# Appendix: Smoothness in the error bound of a bilinear delay table

## The bound and its premises

A delay table stores the delay $D(s,c)$ of a gate at nodes of input slew $s$ and load capacitance $c$. The slew is the time in which a straight input ramp runs from zero to the supply voltage. The delay is the time between the half-supply crossings of input and output. On a cell with corners $(s_0,c_0)$ and $(s_0+h_s,\,c_0+h_c)$, set

$$x=\frac{s-s_0}{h_s},\qquad y=\frac{c-c_0}{h_c},\qquad 0\le x,y\le 1 .$$

Let $P_s$ denote linear interpolation in $s$ between the two cell edges, $P_c$ the same in $c$, and $P=P_sP_c$ bilinear interpolation. The premises are exact node values, a query inside the cell, and a $D$ that is twice continuously differentiable on the closed cell. Then

$$|PD-D|\le B,\qquad B=\frac{h_s^2\max|D_{ss}|+h_c^2\max|D_{cc}|}{8},$$

with both maxima taken over the cell. The premise examined here is smoothness. It can fail when one table stores the larger of two pin delays.

## Where smoothness enters

Take a function $f$ on $[0,h]$ with linear interpolant $Pf$, and define

$$k(u,t)=\frac{\min(u,t)\,\bigl(h-\max(u,t)\bigr)}{h}\ \ge 0 .$$

As a function of $t$, $k$ is continuous and vanishes at both ends. Its slope is $(h-u)/h$ for $t<u$ and $-u/h$ for $t>u$. If $f'$ is continuous, integration by parts gives

$$\int_0^h k f''\,dt=-\frac{h-u}{h}\,[f(u)-f(0)]+\frac{u}{h}\,[f(h)-f(u)]=Pf(u)-f(u).$$

Since $\int_0^h k\,dt=u(h-u)/2\le h^2/8$, the error in one dimension is at most $h^2\max|f''|/8$.

In two dimensions the error splits as

$$PD-D=(P_sD-D)+P_s(P_cD-D).$$

The first bracket is at most $h_s^2\max|D_{ss}|/8$. In the second term, $P_s$ averages two edge values with non-negative weights that sum to one, so the term is at most $h_c^2\max|D_{cc}|/8$. The sum is $B$, and no mixed derivative has appeared.

Smoothness was used in the integration by parts. Suppose that $f$ stays continuous but $f'$ jumps by $J$ at $t=\kappa$. Integrating separately on the two sides of $\kappa$ leaves a boundary term $-J\,k(u,\kappa)$, so that

$$Pf(u)-f(u)=\int_0^h k f''\,dt+J\,k(u,\kappa),$$

where the integral omits the point $\kappa$. The largest value of $k$ is $h/4$, reached at $u=\kappa=h/2$. A slope jump therefore adds an error of up to $|J|h/4$, which is of first order in the spacing. A jump in $f''$ alone adds nothing, because $f'$ is then still continuous.

## The correction for a merged table

Let $D_1$ and $D_2$ be the smooth delays from the two inputs of a NAND gate, and let the merged table store $D=\max(D_1,D_2)$. With $g=D_1-D_2$,

$$D=M+\tfrac12|g|,\qquad M=\tfrac12(D_1+D_2).$$

Interpolation is linear, hence

$$PD-D=(PM-M)+E,\qquad E=\tfrac12\bigl(P|g|-|g|\bigr).$$

The first part obeys the bound $B$ formed with the derivatives of $M$. The second part is the correction.

**Reduction to the kink line.** Let $g$ be affine on the cell, and write

$$p=h_s|g_s|,\qquad q=h_c|g_c| .$$

Reversing the direction of $x$ or $y$ where needed makes $g$ non-decreasing in both. Name the axes so that $p\ge q$, with $p>0$. At the corner $(i,j)$, with $i,j\in\{0,1\}$, $g$ differs from its value at the query point by

$$z_{ij}=p(i-x)+q(j-y).$$

Let $w_{ij}$ be the bilinear weights. They satisfy $\sum w_{ij}z_{ij}=0$. From $|g+z_{ij}|\le|g|+|z_{ij}|$ it follows that

$$0\le E\le\tfrac12\sum_{i,j}w_{ij}|z_{ij}| .$$

The lower limit is the triangle inequality applied to the weighted sum. The upper limit is reached when $g=0$ at the query point, so the largest error lies on the kink line.

**Maximum over the cell.** Because the weighted $z_{ij}$ sum to zero, the upper limit equals the sum of $w_{ij}|z_{ij}|$ over the corners with $z_{ij}<0$. Put $m=px+qy$.

- For $m\le q$, the corner $(0,0)$ contributes, and the upper limit is $(1-x)(1-y)\,m$.
- For $q\le m\le p$, the corners $(0,0)$ and $(0,1)$ contribute. Their sum is $(1-x)(m-qy)=p\,x(1-x)\le p/4$.
- For $m\ge p$, replacing $(x,y)$ by $(1-x,1-y)$ leads back to the first case.

In the first case with $q>0$, write

$$(1-x)(1-y)\,m=\frac{[p(1-x)]\,[q(1-y)]\,[px+qy]}{pq}.$$

The three brackets add up to $p+q$. By the inequality of arithmetic and geometric means, the expression is at most $(p+q)^3/(27pq)$, with equality when each bracket equals $(p+q)/3$. That point has $m=(p+q)/3$, which meets $m\le q$ if $q\ge p/2$.

If $0<q<p/2$, the region $m\le q$ has no interior stationary point. On its boundary the expression is zero at the origin, at most $q/4$ on $x=0$, and at most $p/4$ on $y=0$ and on $m=q$. The largest value over the whole cell is then $p/4$, reached at the cell centre. For $q=0$ the second case alone gives the same value.

For $q\ge p/2$, the ratio $(p+q)^3/(27p^2q)$ has its minimum $1/4$ at $q=p/2$, so the cubic expression is at least $p/4$. Together,

$$0\le E\le\Lambda,\qquad
\Lambda=\begin{cases}\dfrac{(p+q)^3}{27\,pq}, & q\ge p/2,\\ \dfrac p4, & q\le p/2,\end{cases}$$

and the complete bound for the merged table is

$$|PD-D|\le B+\Lambda .$$

For $q=0$, $\Lambda=h_s|g_s|/4$ is the one-dimensional result with $|J|=|g_s|$.

**Curved differences.** If $g$ is smooth but not affine, let $\ell$ be its tangent plane at a point of the cell and $\delta=g-\ell$. Since $\bigl||g|-|\ell|\bigr|\le|\delta|$, replacing $g$ by $\ell$ changes $E$ by at most $\max|\delta|$. When both spacings shrink in a fixed ratio, $\max|\delta|$ is of second order, while $\Lambda$ is of first order. Thus $\Lambda$, formed with the gradient of $\ell$, is the leading correction limit.

## Size in a NAND table

Consider a model table for a two-input NAND gate at the 28 nm node, with slews from 5 to 500 ps. The two pin delays are assumed to be

$$D_1=\sqrt{a\,s\,c}+b\,s,\qquad D_2=\sqrt{a\,s\,c}+\rho\,c+t_0,$$

with assumed coefficients $a=$ 0.25 ps/fF, $b=$ 0.08 and $\rho=$ 1.2 ps/fF. All delays and errors below belong to this model. The difference $g=bs-\rho c-t_0$ is affine, so $p=bh_s$ and $q=\rho h_c$ hold without a remainder.

Take first the cell between slews of 100 and 200 ps and loads of 5 and 10 fF. Here $p=$ 8 ps and $q=$ 6 ps, so the cubic form applies:

$$\Lambda=\frac{(p+q)^3}{27pq},$$

which is 2.12 ps.

The smooth part has

$$|M_{ss}|=\frac{\sqrt{ac}}{4s^{3/2}},\qquad |M_{cc}|=\frac{\sqrt{as}}{4c^{3/2}} .$$

The first is largest at the smallest slew and largest load, the second at the largest slew and smallest load. With $s_1=s_0+h_s$ and $c_1=c_0+h_c$,

$$B=\frac{h_s^2\sqrt{ac_1}}{32\,s_0^{3/2}}+\frac{h_c^2\sqrt{as_1}}{32\,c_0^{3/2}},$$

which is 0.988 ps. The correction limit is 2.14 times the smooth bound.

The limit is reached if the kink passes through the least favourable point. Since $g$ falls with $c$, the load direction is reversed, and the equality condition gives

$$x=1-\frac{p+q}{3p},\qquad y=\frac{p+q}{3q}.$$

This point lies at a slew of 142 ps and a load of 8.89 fF. Setting $g=0$ there fixes the offset at $t_0=$ 0.667 ps, which is kept from here on. The true merged delay at the point is 29.1 ps. The error has two parts:

| Part of $PD-D$ | Value (ps) |
|---|---:|
| smooth part, $PM-M$ | −0.409 |
| kink part, $E$ | 2.12 |
| total | 1.71 |

The total exceeds $B$. A bound formed from the second derivatives on either side of the kink, without the correction, therefore fails in this cell. The kink part is 7.28 percent of the delay.

The same kink line $g=0$ crosses cells at other slews. Three of them, including the one above, give:

| Slews (ps) | Loads (fF) | $p$ (ps) | $q$ (ps) | $B$ (ps) | $\Lambda$ (ps) |
|---|---|---:|---:|---:|---:|
| 20 to 50 | 1 to 2 | 2.40 | 1.20 | 0.333 | 0.600 |
| 100 to 200 | 5 to 10 | 8 | 6 | 0.988 | 2.12 |
| 200 to 500 | 20 to 40 | 24 | 24 | 4.71 | 7.11 |

In each row $\Lambda$ is larger than $B$. In the first and last rows $\Lambda$ is an upper limit for the given slopes; the offset was chosen to reach it in the middle row.

## Consequences for the table

Halving both spacings inside a cell halves $p$ and $q$, and with them $\Lambda$. The smooth bound falls to a quarter or less, because the derivative maxima over a subcell cannot exceed those over the original cell. Refinement therefore raises the ratio $\Lambda/B$ by at least a factor of two in a subcell that the kink crosses.

The first-order term disappears if the two pin delays are stored separately and the maximum is taken after interpolation. For any four numbers,

$$|\max(A_1,A_2)-\max(D_1,D_2)|\le\max\bigl(|A_1-D_1|,\,|A_2-D_2|\bigr).$$

With $A_1=PD_1$ and $A_2=PD_2$, the error is at most the larger of the two smooth bounds. In the model both equal $B$, because the affine terms have no second derivatives. At the least favourable point the error changes from 1.71 ps for the merged table to −0.409 ps for the separate tables.

Where in the cell does the merged table break the smooth bound, and do separate tables keep to it? The errors of both are plotted against slew across the cell from 100 to 200 ps and from 5 to 10 fF, at a fixed load of 8.89 fF and with $a$, $b$, $\rho$ and $t_0$ unchanged. The merged error peaks at the kink and exceeds $B$ on both sides of it, while the error of the separate tables stays between $-B$ and $B$ throughout.

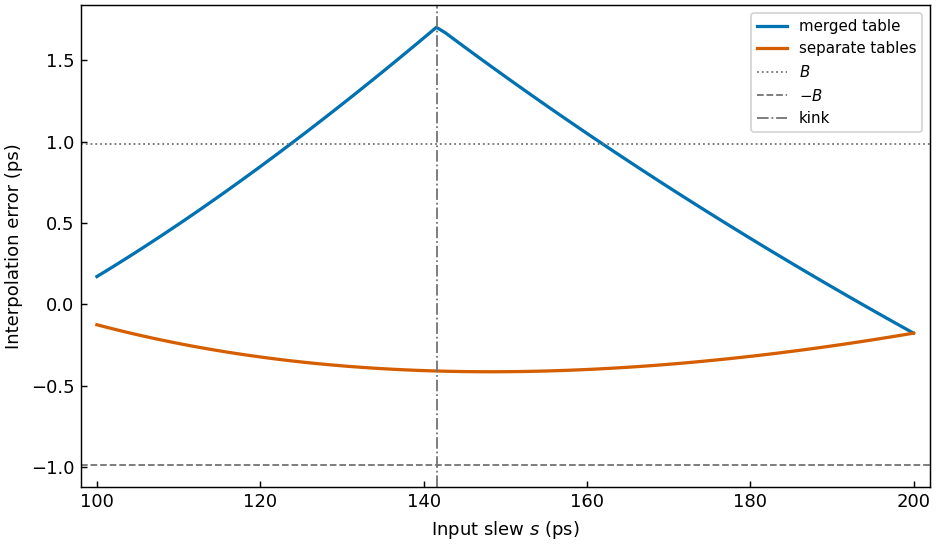

